In a carbon dioxide molecule, an electric field pushes the carbon atom away from the midpoint of the two oxygens, by a distance $s$. Let the field grow as $e^{ut}$ and stop the clock when it reaches $F=0.01$ a.u. By then the push $ZF$ has had to stretch a spring of stiffness $k$ and also accelerate a mass $m$, so $ZF=(k+mu^2)s$. Here $Z$ is the change of dipole per displacement. The values come from a density-functional calculation with linear springs and dipoles.

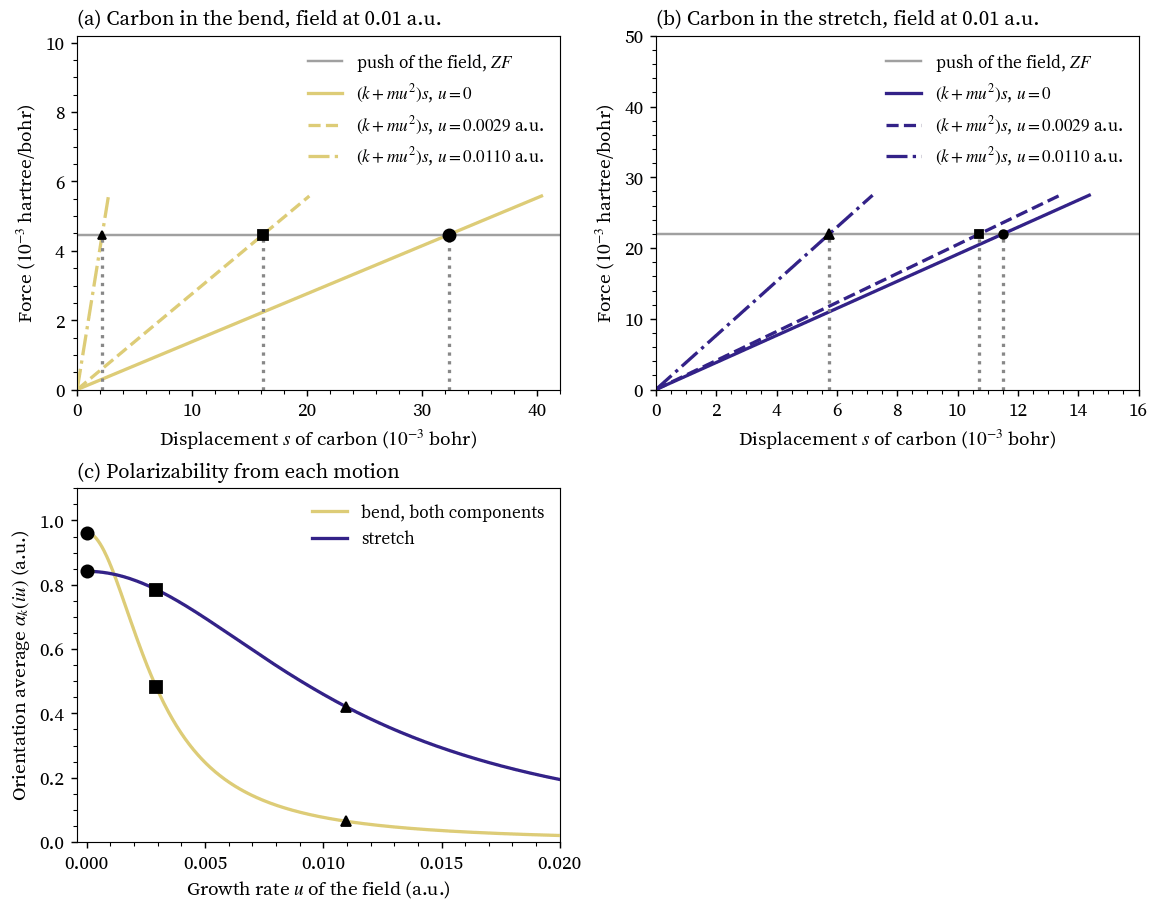

**Exercise.** Follow the carbon to the triangles, where $u=0.0110$ a.u.

1. In panel (b), how is the push shared between spring and acceleration?
2. Find $m$ in atomic mass units (1 u = 1823 a.u.). Carbon weighs 12 u; account for your result.
3. In which motion does carbon travel farther at the circles, and in which at the triangles? Explain.

**Solution.**

1. The solid line has slope $k$, so its height directly below the triangle is the spring's share: about 11 of the 22 units. Acceleration takes the other half.

2. The acceleration is $u^2s$, with $s\approx5.75\times10^{-3}$ bohr:

$$m\approx\frac{11\times10^{-3}}{(0.0110)^2\times5.75\times10^{-3}}\approx1.6\times10^4\ \text{a.u.}\approx9\ \text{u}.$$

This is less than 12 u because the oxygens recoil. A uniform field exerts no net force on a neutral molecule, so its centre of mass stays put and the inertia is the reduced mass, $12\times32/(12+32)=8.7$ u.

3. Mind the different horizontal scales: the bend wins at the circles, the stretch at the triangles. With a slow field, $s=ZF/k$, and the bend's soft spring outweighs its weaker push. With the fast field, the solid line in panel (a) has hardly risen below the triangle, so inertia takes nearly all the push. That inertia is the same $m$ in both motions, so softness no longer helps the bend much. The stretch, pushed about five times harder, carries carbon farther even though its spring still takes half the push.